# Indirect gap of compressive SiGe on Si(001)

A Si$_{1-x}$Ge$_x$ layer under biaxial compression on Si(001) has its lowest gap between the heavy-hole band edge at $\Gamma$ and the four in-plane $\Delta$ valleys, called $\Delta_4$:

$$E_g=E_{g0}(x)+\left(\Xi_d+\tfrac{1}{3}\Xi_u-a_v\right)\mathrm{Tr}\,e-\left(\tfrac{1}{3}\Xi_u+|b|\right)(e_{zz}-e_{xx}).$$

Here $E_{g0}(x)$ is the gap of the relaxed alloy. The problems below derive this formula for any degree of relaxation, with the coherent layer as one limit, and then apply it to a layer that has lost part of its strain.

## Conventions and premises

- The axes $x,y,z$ are the cubic axes, and $z$ is the growth direction. As a subscript of Si$_{1-x}$Ge$_x$ and as the argument of $E_{g0}$, $x$ is the Ge fraction.
- Strain is measured from the relaxed alloy. Extension is positive, and $\mathrm{Tr}\,e=e_{xx}+e_{yy}+e_{zz}$.
- The layer is uniform, has cubic symmetry on average when relaxed, and has equal in-plane strains $e_{xx}=e_{yy}$ and no shear strain.
- The energies of the $\Delta$ valleys and the strain Hamiltonian of the valence orbitals are linear in strain. The spin-orbit coupling does not depend on strain, and confinement is left out.
- The composition is in the $\Delta$-like range: the $\Delta$ valleys are the lowest conduction valleys, before and after straining.
- Energies increase upwards for electrons. A positive $a_v$ raises the mean valence energy when the volume grows. The shear potential $b$ is negative.

## Problem 1: From relaxation to in-plane strain

The relaxed lattice constants are $a_L$ for the layer and $a_S$ for the substrate, with $a_L>a_S$. The layer has the in-plane lattice constant $a_\parallel$. Define the misfit and the degree of relaxation by

$$f=\frac{a_L-a_S}{a_L},\qquad R=\frac{a_\parallel-a_S}{a_L-a_S}.$$

Find $e_{xx}$.

### Solution

The definition of $R$ gives $a_\parallel=a_S+R(a_L-a_S)$. Subtracting $a_L$ leaves

$$a_\parallel-a_L=-(1-R)(a_L-a_S).$$

Strain is measured from the relaxed layer, so this difference is divided by $a_L$:

$$e_{xx}=e_{yy}=\frac{a_\parallel-a_L}{a_L}=-(1-R)f.$$

A coherent layer has $R=0$ and $e_{xx}=-f$. A fully relaxed layer has $R=1$ and no strain. Between these limits the in-plane strain is compressive. Since $f$ is referred to $a_L$, the relation holds without an expansion in small $f$.

## Problem 2: The vertical strain

The top surface is free of stress. Find $e_{zz}$, the trace of the strain and the difference $\eta=e_{zz}-e_{xx}$. Determine their signs for $R<1$.

### Solution

For a cubic crystal without shear strain, the elastic energy per volume is

$$u=\tfrac12C_{11}(2e_{xx}^2+e_{zz}^2)+C_{12}(e_{xx}^2+2e_{xx}e_{zz}).$$

The in-plane strain $e_{xx}$ is given by Problem 1, while $e_{zz}$ is free to adjust. The stress on the top face must vanish:

$$\frac{\partial u}{\partial e_{zz}}=C_{11}e_{zz}+2C_{12}e_{xx}=0.$$

With $q=2C_{12}/C_{11}$ this gives

$$e_{zz}=-q\,e_{xx},$$

$$\mathrm{Tr}\,e=(2-q)e_{xx}=-(2-q)(1-R)f,$$

$$\eta=-(1+q)e_{xx}=(1+q)(1-R)f.$$

Elastic stability of a cubic crystal requires $C_{11}>C_{12}$ and $C_{11}+2C_{12}>0$. Together these conditions imply $C_{11}>0$. The first then gives $2-q>0$, and the second gives $1+q>0$. Hence $\mathrm{Tr}\,e<0$ and $\eta>0$: the layer loses volume, and its cells are elongated along $z$ relative to the plane.

## Problem 3: Which conduction valleys are lowest?

The relaxed alloy has six equivalent $\Delta$ valleys, two on each cubic axis. Find how the strain of Problem 2 shifts them, and identify the lowest set. Take $\Xi_u>0$.

### Solution

Consider a valley on the $x$ axis. The fourfold symmetry about this axis makes $e_{yy}$ and $e_{zz}$ equivalent, so a linear shift has two coefficients:

$$\delta E_x=\alpha e_{xx}+\beta(e_{yy}+e_{zz}).$$

Set $\Xi_d=\beta$ and $\Xi_u=\alpha-\beta$. Then

$$\delta E_x=\Xi_d\,\mathrm{Tr}\,e+\Xi_u e_{xx}.$$

The other axes follow by permutation. To separate the volume change from the change of shape, use

$$e_{xx}=\tfrac13\mathrm{Tr}\,e-\tfrac13\eta,\qquad e_{zz}=\tfrac13\mathrm{Tr}\,e+\tfrac23\eta.$$

The four valleys on $x$ and $y$ and the two valleys on $z$ therefore shift by

$$\delta E(\Delta_4)=\left(\Xi_d+\tfrac13\Xi_u\right)\mathrm{Tr}\,e-\tfrac13\Xi_u\eta,$$

$$\delta E(\Delta_2)=\left(\Xi_d+\tfrac13\Xi_u\right)\mathrm{Tr}\,e+\tfrac23\Xi_u\eta.$$

Their separation is $\delta E(\Delta_2)-\delta E(\Delta_4)=\Xi_u\eta>0$. Under biaxial compression, $\Delta_4$ is the lower set. The mean shift, weighted by the numbers of valleys, contains no $\eta$, because $4(-\tfrac13)+2(\tfrac23)=0$.

## Problem 4: Strain acting on the valence orbitals

Without spin, the valence-band top consists of three states $X,Y,Z$. Under the tetrahedral group they transform like the coordinates $x,y,z$. Find their strain energies, written with a mean potential $a_v$ and a shear potential $b$.

### Solution

The strain has no shear components. It is unchanged by twofold rotations about the cubic axes, and these rotations forbid matrix elements between different orbitals. The strain Hamiltonian is therefore diagonal in $X,Y,Z$.

For $X$, a reflection that exchanges $y$ and $z$ makes the other two strains equivalent:

$$\langle X|H_e|X\rangle=l\,e_{xx}+m(e_{yy}+e_{zz}).$$

The same two coefficients apply to $Y$ and $Z$ by permutation. Define

$$a_v=\frac{l+2m}{3},\qquad b=\frac{l-m}{3}.$$

Inserting $e_{yy}=e_{xx}$ gives

$$E_X=E_Y=a_v\,\mathrm{Tr}\,e-b\eta,\qquad E_Z=a_v\,\mathrm{Tr}\,e+2b\eta.$$

With $b<0$, write $s=|b|\eta$. Compression in the plane raises $X$ and $Y$ by $s$ and lowers $Z$ by $2s$, relative to the common shift $a_v\,\mathrm{Tr}\,e$.

## Problem 5: The valence edge with spin-orbit coupling

Add the spin-orbit term $H_{so}=(2\Delta_0/3)\,\mathbf L\cdot\mathbf S$, where $\Delta_0>0$, $L=1$, $S=1/2$ and angular momenta are in units of $\hbar$. Show that the heavy-hole pair is the valence edge for $\eta>0$, and find its shift.

### Solution

In the relaxed alloy, $\mathbf L\cdot\mathbf S$ is $1/2$ for $J=3/2$ and $-1$ for $J=1/2$. The upper quartet thus lies at $\Delta_0/3$ and the split-off pair at $-2\Delta_0/3$. The relaxed valence edge is $\Delta_0/3$.

The combinations of $X$ and $Y$ with $L_z=\pm1$ have the strain energy $s$, while $Z$ has $L_z=0$ and the energy $-2s$. The common shift $a_v\,\mathrm{Tr}\,e$ is added at the end. Strain and spin-orbit coupling both conserve $J_z$.

**Heavy holes.** For $J_z=3/2$ there is one state, with $L_z=1$ and spin up. Its energy is

$$E_{hh}=\frac{\Delta_0}{3}+s.$$

**The other pairs.** For $J_z=1/2$, use the basis $|L_z=1,\downarrow\rangle$, $|L_z=0,\uparrow\rangle$:

$$H_{1/2}=\begin{pmatrix}-\Delta_0/3+s&\sqrt2\,\Delta_0/3\\ \sqrt2\,\Delta_0/3&-2s\end{pmatrix}.$$

Its upper eigenvalue, labelled light hole, is

$$E_{lh}=-\frac12\left(\frac{\Delta_0}{3}+s\right)+\frac12\sqrt{\Delta_0^2-2\Delta_0s+9s^2}.$$

Time reversal gives the same energies for negative $J_z$. The separation is

$$E_{hh}-E_{lh}=\frac12\left[\Delta_0+3s-\sqrt{\Delta_0^2-2\Delta_0s+9s^2}\right].$$

The square of $\Delta_0+3s$ exceeds the expression under the root by $8\Delta_0s$. This is positive for $s>0$, so the heavy-hole pair lies on top. Relative to the relaxed valence edge, its shift is

$$\delta E_v=a_v\,\mathrm{Tr}\,e+|b|\eta.$$

The splitting $\Delta_0$ affects the distance to the light holes but cancels from the shift of the valence edge.

## Problem 6: Assemble the gap

Combine the band edges. Express the result through $R$ and $f$, and find a condition under which strain narrows the gap.

### Solution

The gap changes by the shift of the conduction edge minus the shift of the valence edge:

$$E_g=E_{g0}(x)+\delta E(\Delta_4)-\delta E_v.$$

Inserting the results of Problems 3 and 5 gives

$$E_g=E_{g0}(x)+A\,\mathrm{Tr}\,e-B\eta,$$

$$A=\Xi_d+\tfrac13\Xi_u-a_v,\qquad B=\tfrac13\Xi_u+|b|.$$

This is the formula at the top of the page. The heavy-hole edge is at $\Gamma$ and the $\Delta_4$ minima lie away from it, so the gap is indirect.

The strains of Problem 2 turn it into

$$E_g=E_{g0}(x)-(1-R)f\,K,\qquad K=(2-q)A+(1+q)B.$$

Strain narrows the gap if $K>0$. Since $2-q$, $1+q$ and $B$ are positive, $A>0$ is sufficient. In that case the volume change and the change of shape both narrow the gap.

At fixed composition, the strain contribution is proportional to $1-R$. Relaxation removes this contribution and leaves the alloying contribution in $E_{g0}(x)$.

## Problem 7: A partly relaxed layer

A model Si$_{1-x}$Ge$_x$ layer on Si(001) has $x$ = 0.25, and 40 percent of its misfit is relaxed. Find its gap at 300 K, and compare it with the coherent and fully relaxed layers. At what degree of relaxation do alloying and strain narrow the gap equally?

Use these inputs:

- The gap of Si is 1.12 eV at 300 K (compiled value, Wing 2021).
- The elastic constants of Si are $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (compiled values, temperature not stated, Oses 2018). The model assigns their ratio to the layer.
- The misfit is assumed to be $f=f_1x$, with an assumed $f_1$ = 0.04.
- The relaxed gap is assumed to be $E_{g0}(x)=E_g(\mathrm{Si})-g_1x$, with an assumed $g_1$ = 0.4 eV.
- The assumed deformation potentials are $\Xi_d$ = 1.2 eV, $\Xi_u$ = 9 eV, $a_v$ = 2.5 eV and $b$ = −2.4 eV.
- The assumed spin-orbit splitting is $\Delta_0$ = 0.1 eV. It is needed for the light-hole separation.

### Solution

**Strain.** The misfit is $f$ = 1 percent. With the stated relaxation,

- $e_{xx}$ = −0.600 percent,
- $e_{zz}$ = 0.463 percent,
- $\mathrm{Tr}\,e$ = −0.737 percent,
- $\eta$ = 1.06 percent.

**Band order.** The $\Delta_2$ valleys lie 95.7 meV above $\Delta_4$. The light-hole edge lies 36.4 meV below the heavy-hole edge. The gap formula therefore connects the correct pair of edges in this model.

**Gap.** The assumed potentials give $A$ = 1.70 eV and $B$ = 5.40 eV. The relaxed alloy has $E_{g0}$ = 1.020 eV. The strain contributions are:

| Layer | $A\,\mathrm{Tr}\,e$ (meV) | $-B\eta$ (meV) | $E_g$ (eV) |
|---|---:|---:|---:|
| Coherent | -20.9 | -95.7 | 0.903 |
| 40 percent relaxed | -12.5 | -57.4 | 0.950 |
| Fully relaxed | 0 | 0 | 1.020 |

The partly relaxed model layer has

$$E_g=E_{g0}+A\,\mathrm{Tr}\,e-B\eta,$$

which evaluates to **0.950 eV**.

**Alloying and strain.** Alloying lowers the gap by 100.0 meV relative to Si. The remaining strain lowers it by another 69.9 meV. In the coherent layer the strain contribution would be 116.6 meV, which exceeds the alloying contribution.

The two contributions are equal when

$$g_1x=(1-R_*)f_1xK,\qquad R_*=1-\frac{g_1}{f_1K}.$$

The Ge fraction cancels because both assumed laws are linear in $x$. With $K$ = 11.7 eV, the model gives $R_*$ = 14.2 percent. The layer of this problem is relaxed beyond that point, so alloying accounts for the larger part of its narrowing.

Strain narrows the gap more than alloying to the left of $R_*$, and less to the right of it. The plot shows both contributions against the degree of relaxation at the fixed Ge fraction $x$ = 0.25. The strain contribution falls linearly to zero at full relaxation, while the alloying contribution stays constant.

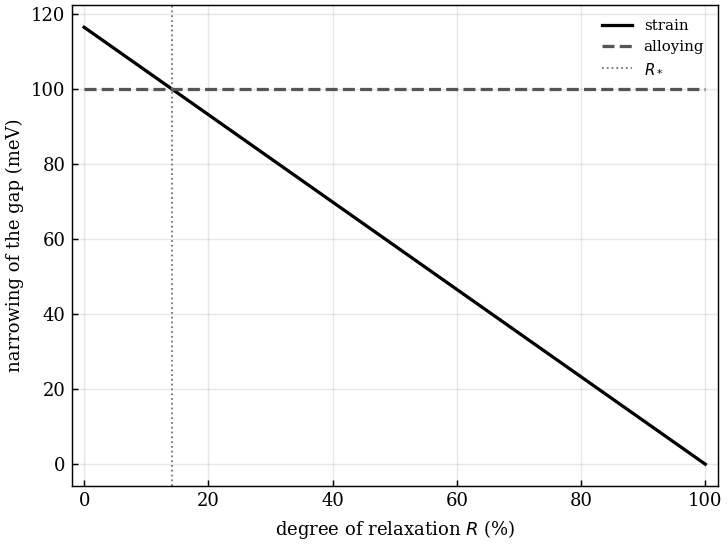

**Sensitivity to relaxation.** At fixed composition, $\partial E_g/\partial R=fK$. One additional percentage point of relaxation therefore raises the model gap by 1.17 meV.